\section*{Wall-induced lamellar order above the order--disorder transition}

\subsection*{The model and its dimensions}

\textbf{Student.} A disordered block copolymer has no lamellae in the bulk. Why should a wall that attracts one block produce more than a single enriched layer?

\textbf{Lecturer.} Let the melt fill $z>0$, and let the dimensionless field $\psi(z)$ be the local volume fraction of the preferred block minus its mean value. We assume no variation parallel to the wall and work in mean-field theory, so the profile is the minimiser of
\begin{equation}\label{eq:F}
F=\frac12\int_0^\infty\left[\tau\psi^2+(\psi''+q_0^2\psi)^2\right]dz-h\psi(0)-g\psi'(0)+\frac a2\psi(0)^2 .
\end{equation}
Here $F$ is the free energy per area divided by a constant positive modulus, primes denote $d/dz$, and $q_0>0$ is the preferred wavenumber. The field $h>0$ is the preference of the wall, $g$ couples to the slope, and the stiffness $a\ge0$ resists a change of composition at the wall. These coefficients are defined with the bulk integrand written as a sum of squares, since an integration by parts would move terms to the boundary. We require $\psi$ to decay at depth and put no constraint on its integral.

In the bulk, a wave of wavenumber $q$ is weighted by the kernel
\begin{equation}
\Gamma(q)=\tau+(q^2-q_0^2)^2 .
\end{equation}
Its minimum lies at $q_0$ and changes sign at $\tau=0$, the mean-field spinodal. We take $\tau>0$. The quadratic part of $F$ is then positive, so the bulk is disordered and a stationary profile is the unique minimum. The cheapest bulk disturbance is nevertheless a wave of wavenumber $q_0$.

\textbf{Student.} But $\tau$ has the dimension length$^{-4}$. Doesn't that already make the depth of the disturbance $\tau^{-1/4}$?

\textbf{Lecturer.} There is a second length, $1/q_0$. With $h$ and $a$ of dimension length$^{-3}$ and $g$ of dimension length$^{-2}$, the dimensionless groups are
\begin{equation}
\epsilon=\frac{\tau}{q_0^4},\qquad \frac{h}{q_0^3},\qquad \frac{a}{q_0^3},\qquad \frac{g}{q_0^2}.
\end{equation}
The wall terms enter the boundary conditions and leave the bulk equation alone. The decay length therefore has the form $\xi=f(\epsilon)/q_0$. Dimensional analysis leaves $f$ open, and your proposal is the special case $f\propto\epsilon^{-1/4}$.

\subsection*{The profile}

\textbf{Student.} Then what determines $f$?

\textbf{Lecturer.} Put $u=\psi''+q_0^2\psi$. Two integrations by parts give
\begin{equation}
\delta F=\int_0^\infty(u''+q_0^2u+\tau\psi)\,\delta\psi\,dz+\left[u'(0)-h+a\psi(0)\right]\delta\psi(0)-\left[u(0)+g\right]\delta\psi'(0).
\end{equation}
The three variations are independent, so
\begin{equation}\label{eq:EL}
u''+q_0^2u+\tau\psi=0,\qquad u(0)=-g,\qquad u'(0)=h-a\psi(0).
\end{equation}
An exponential $e^{iQz}$ solves the bulk equation when $\Gamma(Q)=0$, that is, when $Q^2=q_0^2\pm is$ with $s=\sqrt\tau$. Let $Q=k+i\kappa$, with $k$ and $\kappa$ positive, be the root for the upper sign. The real part, imaginary part and modulus of $Q^2$ give
\begin{equation}\label{eq:parts}
k^2-\kappa^2=q_0^2,\qquad 2k\kappa=s,\qquad k^2+\kappa^2=\sqrt{q_0^4+\tau}.
\end{equation}
Of the four roots $\pm k\pm i\kappa$, the two with positive imaginary part decay. Their real combination is
\begin{equation}\label{eq:profile}
\psi(z)=A\,e^{-z/\xi}\cos(kz+\varphi),
\end{equation}
with
\begin{equation}\label{eq:roots}
\frac1\xi=\kappa=\left[\frac{\sqrt{q_0^4+\tau}-q_0^2}{2}\right]^{1/2},\qquad
k=\left[\frac{\sqrt{q_0^4+\tau}+q_0^2}{2}\right]^{1/2}.
\end{equation}
Since $k>q_0$ for every $\tau>0$, the profile oscillates: layers rich in one block alternate with layers rich in the other, with a period $2\pi/k$ shorter than $2\pi/q_0$.

\subsection*{Near the spinodal and far from it}

\textbf{Student.} At small $\tau$ your $\kappa$ contains the difference of two nearly equal terms. How do you control the error of a leading-order formula?

\textbf{Lecturer.} The middle relation of \eqref{eq:parts} gives $\xi=2k/\sqrt\tau$, which contains no difference. For $\epsilon\ll1$ we have $k^2/q_0^2=1+\epsilon/4-\epsilon^2/16+\dots$, and its square root gives
\begin{equation}\label{eq:small}
k=q_0\left(1+\frac\epsilon8-\frac{5\epsilon^2}{128}+\dots\right),\qquad
\xi=\frac{2q_0}{\sqrt\tau}\left(1+\frac\epsilon8+\dots\right).
\end{equation}
The inequality $\sqrt{1+x}<1+x/2$ for $x>0$, applied to both square roots in $k$, yields $1<k/q_0<1+\epsilon/8$. Thus $\xi$ exceeds $2q_0/\sqrt\tau$ by a fraction smaller than $\epsilon/8$, whatever the value of $\epsilon$.

\textbf{Student.} Why does a kernel of fourth degree give the exponent $1/2$ rather than $1/4$?

\textbf{Lecturer.} Near its minimum the kernel is quadratic in the distance from $q_0$: $\Gamma\simeq\tau+4q_0^2(q-q_0)^2$. It doubles when $|q-q_0|=\sqrt\tau/(2q_0)$, which is the leading value of $1/\xi$. Your exponent belongs to $\epsilon\gg1$. There we write $k^2$ and $\kappa^2$ as $(s/2)(\sqrt{1+1/\epsilon}\pm\epsilon^{-1/2})$ and expand in $\epsilon^{-1/2}$:
\begin{equation}\label{eq:large}
k=\frac{\tau^{1/4}}{\sqrt2}\left(1+\frac1{2\sqrt\epsilon}+\dots\right),\qquad
\xi=\frac{\sqrt2}{\tau^{1/4}}\left(1+\frac1{2\sqrt\epsilon}+\dots\right).
\end{equation}
The leading terms have lost $q_0$, so in this limit dimensional analysis fixes the power of $\tau$.

As $\epsilon$ increases at fixed $q_0$, the scaled decay length $q_0\xi$ of \eqref{eq:roots}, plotted on logarithmic axes, bends from the asymptote $2\epsilon^{-1/2}$ to the shallower asymptote $\sqrt2\,\epsilon^{-1/4}$. It lies above both lines throughout, so either leading term underestimates the depth of the disturbance.

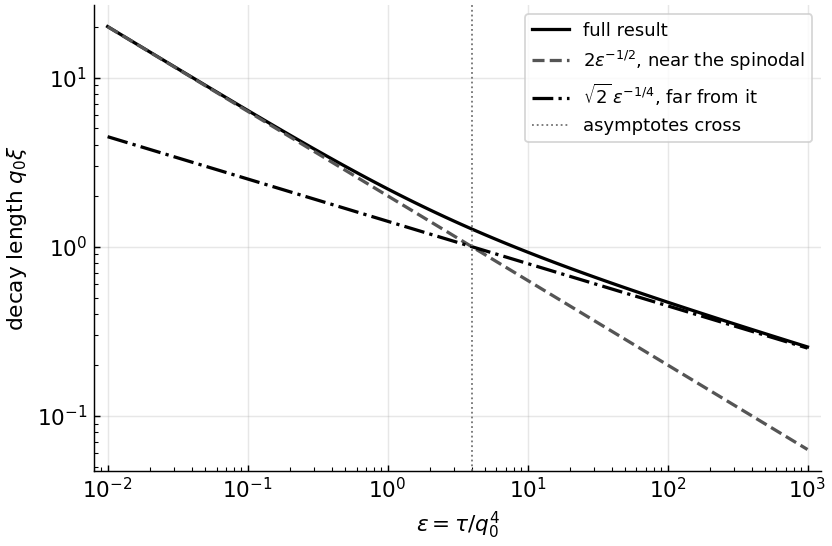

\textbf{Student.} The change between the two laws is smooth. What can a crossover mean here?

\textbf{Lecturer.} It needs a definition. The asymptotes $2\epsilon^{-1/2}$ and $\sqrt2\,\epsilon^{-1/4}$ of $q_0\xi$ intersect at $\epsilon=4$. Alternatively, differentiate \eqref{eq:roots} to obtain the local exponent
\begin{equation}
\nu=-\frac{d\ln\xi}{d\ln\tau}=\frac14\left(1+\frac1{\sqrt{1+\epsilon}}\right).
\end{equation}
It falls from $1/2$ to $1/4$ and is halfway at $\epsilon=3$. The following values compare the full result with its two asymptotes.
\begin{center}
\begin{tabular}{ccccc}
$\epsilon$ & $q_0\xi$ & $2\epsilon^{-1/2}$ & $\sqrt2\,\epsilon^{-1/4}$ & $\nu$\\ \hline
0.01 & 20.02 & 20.00 & 4.472 & 0.499\\
4 & 1.272 & 1.000 & 1.000 & 0.362\\
100 & 0.4701 & 0.2000 & 0.4472 & 0.275
\end{tabular}
\end{center}

\textbf{Student.} At $\epsilon=4$ the decay length is shorter than a period. Can you call that lamellar order?

\textbf{Lecturer.} For that question, count the periods in one decay length:
\begin{equation}
N=\frac{k\xi}{2\pi}=\frac{1+\sqrt{1+\epsilon}}{2\pi\sqrt\epsilon}.
\end{equation}
By \eqref{eq:profile}, advancing one period multiplies $\psi$ by $e^{-1/N}$. At small $\epsilon$ the count is $(1+\epsilon/4+\dots)/(\pi\sqrt\epsilon)$. At large $\epsilon$ it is $(1+\epsilon^{-1/2}+\dots)/(2\pi)$, and the factor per period tends to $e^{-2\pi}$. Setting $N=1$ gives $\sqrt\epsilon=4\pi/(4\pi^2-1)$, or $\epsilon=0.107$. Below this value more than one period fits into a decay length, so layering in this sense requires a smaller $\epsilon$ than the change of exponent does.

Take a weakly disordered copolymer with $\tau=0.01\,q_0^4$, as a model film for directed self-assembly with an assumed natural period $2\pi/q_0=30$ nm. All numbers that follow belong to this model. The decay length is $\xi=95.61$ nm, against 95.49 nm from the leading term of \eqref{eq:small}. The excess is 0.1246\%, within the bound of 0.1250\%. The period is 29.96 nm, the count is $N=3.19$, and each period retains a fraction 0.731 of the amplitude of the one before.

\subsection*{The wall parameters}

\textbf{Student.} None of those numbers contains $h$. Shouldn't a more strongly preferential wall order the melt more deeply?

\textbf{Lecturer.} In the quadratic model the wall sets $A$ and $\varphi$ and leaves $\xi$ unchanged. Write $X=A\cos\varphi$ and $Y=A\sin\varphi$, with $A>0$. The operator $d^2/dz^2+q_0^2$ multiplies $e^{iQz}$ by $-is$, so $u=sAe^{-\kappa z}\sin(kz+\varphi)$. Hence $u(0)=sY$ and $u'(0)=s(kX-\kappa Y)$, and the boundary conditions in \eqref{eq:EL} give
\begin{equation}
X=\frac{h-\kappa g}{a+K},\qquad Y=-\frac gs,\qquad K=k\sqrt\tau=\frac{\tau\xi}{2}.
\end{equation}
For $a=0$ the phase obeys $\cot\varphi=\kappa/k-h/(kg)$. A weak slope coupling gives $\tan\varphi=-(kg/h)(1+\kappa g/h+\dots)$. A strong one makes $\cot\varphi$ tend to $\kappa/k$, with the correction $-h/(kg)$. At small $\epsilon$, where $\kappa/k$ is small, $|\varphi|$ passes $\pi/4$ near $|g|=h/q_0$, which marks the crossover.

From here on we set $g=0$. Then $\varphi=0$ and
\begin{equation}\label{eq:wall}
\psi(z)=A\,e^{-z/\xi}\cos kz,\qquad A=\frac{h}{a+K}.
\end{equation}

\textbf{Student.} Why should a bulk quantity $K$ simply add to the stiffness of the wall?

\textbf{Lecturer.} Insert the profile into \eqref{eq:F}. The squared sine and cosine combine to give $\tau\psi^2+u^2=\tau A^2e^{-2\kappa z}$, so the bulk term is $\tau A^2/(4\kappa)=KA^2/2$. Therefore $F=(a+K)A^2/2-hA$: the melt resists a change of composition at the wall with the stiffness $K$. Minimising over $A$ reproduces \eqref{eq:wall} and gives $F_{\mathrm{wall}}=-h^2/[2(a+K)]$.

For $a=0$, the expansions \eqref{eq:small} and \eqref{eq:large} give
\begin{equation}
A=\frac{h}{q_0\sqrt\tau}\left(1-\frac\epsilon8+\dots\right)\quad(\epsilon\ll1),\qquad
A=\frac{\sqrt2\,h}{\tau^{3/4}}\left(1-\frac1{2\sqrt\epsilon}+\dots\right)\quad(\epsilon\gg1).
\end{equation}
Amplitude and decay length then diverge together at the spinodal, with $A/\xi\to h/(2q_0^2)$.

\textbf{Student.} But $K$ vanishes at the spinodal. Won't any positive $a$ eventually take over?

\textbf{Lecturer.} It will. The two regimes of the stiffness are
\begin{equation}
A=\frac hK\left(1-\frac aK+\dots\right)\quad(a\ll K),\qquad
A=\frac ha\left(1-\frac Ka+\dots\right)\quad(a\gg K),
\end{equation}
with the crossover at $K=a$. For a small ratio $\tilde a=a/q_0^3$ this condition reads $\epsilon(1+\epsilon/4+\dots)=\tilde a^2$, whose solution is $\epsilon_a=\tilde a^2(1-\tilde a^2/4+\dots)$. Below $\epsilon_a$ the amplitude saturates at $h/a$ while $\xi$ keeps growing.

In our setting $K/q_0^3=0.1001$. An assumed field $h/q_0^3=0.005$ gives $A=0.0499$ for $a=0$. An assumed stiffness $\tilde a=0.05$ lowers this to 0.0333 and puts the crossover at $\epsilon_a=0.00250$. Our $\epsilon$ lies above it, so the melt is the stiffer of the two.

\subsection*{The film thickness}

\textbf{Student.} A film has two walls, and its mean composition is fixed. Your half-space has neither feature. What survives?

\textbf{Lecturer.} Take a film of thickness $D$, which adds the group $q_0D$. Put a wall with field $h$ at $z=-D/2$ and one with field $-h$ at $z=D/2$, both with stiffness $a$. Reflection combined with $\psi\to-\psi$ leaves the free energy unchanged, so the unique minimiser is odd. Its integral vanishes, and the mean composition is conserved without a further constraint. The odd solution with $u=0$ at both walls is
\begin{equation}
\psi=-\psi_w\,\mathrm{Re}\,\frac{\sin Qz}{\sin(QD/2)},\qquad
u=-s\psi_w\,\mathrm{Im}\,\frac{\sin Qz}{\sin(QD/2)},
\end{equation}
where $\psi_w=\psi(-D/2)$. The remaining condition, $u'(-D/2)=h-a\psi_w$, gives $\psi_w=h/(a+K_D)$ with
\begin{equation}\label{eq:KD}
K_D=-s\,\mathrm{Im}\left[Q\cot\frac{QD}2\right]=s\,\frac{k\sinh\kappa D-\kappa\sin kD}{\cosh\kappa D-\cos kD}.
\end{equation}
At the minimum of a quadratic functional with linear terms, the value is half that of the linear terms. The film therefore has $F_D=-h\psi_w=-h^2/(a+K_D)$.

\textbf{Student.} Does that return to two independent walls when the film is thick?

\textbf{Lecturer.} For $D\gg\xi$ use $\cot(QD/2)=-i(1+2e^{iQD}+\dots)$. Then $K_D=K+2s\,\mathrm{Re}(Qe^{iQD})+\dots$, which tends to $K$, and
\begin{equation}
F_D-2F_{\mathrm{wall}}=2sA^2e^{-D/\xi}\,(k\cos kD-\kappa\sin kD)+O(e^{-2D/\xi}).
\end{equation}
The walls interact through an oscillating term of range $\xi$. Its derivative with respect to $D$ is $-2sA^2\,\mathrm{Im}(Q^2e^{iQD})$, and the argument of $Q^2$ is $\arctan\sqrt\epsilon$. Its minima therefore lie at
\begin{equation}
kD_n=(2n+1)\pi-\arctan\sqrt\epsilon
\end{equation}
for integer $n$ with $D_n\gg\xi$. For $\epsilon\ll1$, a thick disordered film between opposite walls thus has its free-energy minima close to half-integer numbers of periods. In our setting they lie 0.475 nm below those thicknesses.

\textbf{Student.} And is a thin film simply one with $D\ll\xi$?

\textbf{Lecturer.} At small $\epsilon$ that range contains two regimes, because $1/|Q|$ is much shorter than $\xi$. For $|Q|D\ll1$, expand $Q\cot(QD/2)=2/D-Q^2D/6-Q^4D^3/360-\dots$. With $\mathrm{Im}\,Q^2=s$ and $\mathrm{Im}\,Q^4=2q_0^2s$ this gives
\begin{equation}
K_D=\frac{\tau D}{6}\left(1+\frac{q_0^2D^2}{30}+\dots\right),
\end{equation}
and the profile is linear in $z$ to leading order.

For thicker films the number of periods matters. Evaluate \eqref{eq:KD} at a half-integer number, where $\cos kD=-1$, and expand for $D\ll\xi$:
\begin{equation}
K_D=K\tanh\frac{D}{2\xi}=\frac{\tau D}{4}\left(1-\frac{D^2}{12\xi^2}+\dots\right).
\end{equation}
At a whole number of periods, where $\cos kD=1$, the result is instead
\begin{equation}
K_D=K\coth\frac{D}{2\xi}=\frac{4k^2}{D}\left(1+\frac{D^2}{12\xi^2}+\dots\right).
\end{equation}
At a fixed number of periods, the first stiffness vanishes at the spinodal and the second stays finite. Both leading terms equal the thick-film value $K$ at $D=2\xi$, which defines the crossover to independent walls.

In our setting the two crossover thicknesses are $1/|Q|=4.76$ nm and $2\xi=191$ nm. A film of $7/2$ periods, 105 nm thick, has $K_D/K=0.499$. A film of four periods, 120 nm thick, has $K_D/K=1.80$. For $a=0$, adding that half period divides the composition deviation at the wall by 3.60.

\subsection*{The strength of the field}

\textbf{Student.} I still object to the half-space with $a=0$. A volume fraction is bounded, yet your amplitude diverges as $\tau\to0$. What stops it?

\textbf{Lecturer.} Extend the model by adding $\int_0^\infty(w/4)\psi^4\,dz$ to $F$, with $w>0$ of dimension length$^{-4}$. We assume symmetry between the blocks, so that there is no cubic term. For $\tau>0$ every bulk term is non-negative, while for $\tau<0$ a weak wave at $q_0$ lowers the free energy. The order--disorder transition of this model therefore coincides with its spinodal.

Keep $a=g=0$ and write $\psi=B(z)\cos q_0z$, on the premise that the envelope $B$ varies slowly on the scale $1/q_0$. A varying phase would add a non-negative gradient term, and a phase at the wall would reduce the gain from $h$, so we set the phase to zero. To leading order in the slow variation, $u=-2q_0B'\sin q_0z$. The period averages of $\sin^2$ and $\cos^2$ are $1/2$ and that of $\cos^4$ is $3/8$, so
\begin{equation}
F=\int_0^\infty\left[q_0^2B'^2+\frac\tau4B^2+\frac{3w}{32}B^4\right]dz-hB(0).
\end{equation}
The Euler--Lagrange equation is $2q_0^2B''=\tau B/2+3wB^3/8$. Its first integral for a decaying envelope and its boundary condition are
\begin{equation}\label{eq:first}
q_0^2B'^2=\frac\tau4B^2+\frac{3w}{32}B^4,\qquad -2q_0^2B'(0)=h .
\end{equation}
Eliminating the slope gives $h^2=q_0^2(\tau B_0^2+3wB_0^4/8)$ for $B_0=B(0)$. In terms of the linear amplitude $A_0=h/(q_0\sqrt\tau)$, the positive solution is
\begin{equation}
B_0=A_0\left[\frac{2}{1+\sqrt{1+4\eta}}\right]^{1/2},\qquad
\eta=\frac{3wh^2}{8q_0^2\tau^2}.
\end{equation}

\textbf{Student.} So is a small $h/q_0^3$ not enough to make the response linear?

\textbf{Lecturer.} It is not, because the controlling group is $\eta$, which grows as $\tau^{-2}$. Expanding the bracket at both ends gives
\begin{equation}
B_0=A_0\left(1-\frac\eta2+\dots\right)\quad(\eta\ll1),\qquad
B_0=\left(\frac{8h^2}{3wq_0^2}\right)^{1/4}\left(1-\frac1{4\sqrt\eta}+\dots\right)\quad(\eta\gg1).
\end{equation}
In the second regime the leading amplitude grows as $\sqrt h$ and is independent of $\tau$, which removes the divergence. The asymptotes cross at $\eta=1$, that is, at $\tau_w=(3w/8)^{1/2}h/q_0$.

With an assumed $w/q_0^4=1$, our setting has $\eta=0.0938$ and lies on the linear side of the crossover at $\tau_w/q_0^4=0.00306$. The quartic term lowers the wall amplitude from $A_0=0.0500$ to $B_0=0.0480$. By \eqref{eq:first}, the measure of slow variation $|B'|/(q_0B)$ is largest at the wall. There it equals $h/(2q_0^3B_0)=0.0521$, consistent with our premise.

\textbf{Student.} Does the decay length survive the quartic term?

\textbf{Lecturer.} For $\tau>0$ it survives in the tail. As $B\to0$, the quadratic term dominates \eqref{eq:first}, so $B'/B\to-\sqrt\tau/(2q_0)$, in agreement with \eqref{eq:small}. At $\tau=0$ that term is absent and $B'$ is proportional to $-B^2$. Integration gives an algebraic decay,
\begin{equation}
B(z)=\frac{B_0}{1+z/\ell},\qquad \ell=\frac{2q_0^2B_0}{h}=\frac{2q_0}{\sqrt{\tau_w}}.
\end{equation}
The depth $\ell$ at which the envelope has halved equals the linear decay length $2q_0/\sqrt\tau$ evaluated at the crossover $\tau_w$. At the transition our model thus has $B_0=0.0904$ and $\ell=173$ nm.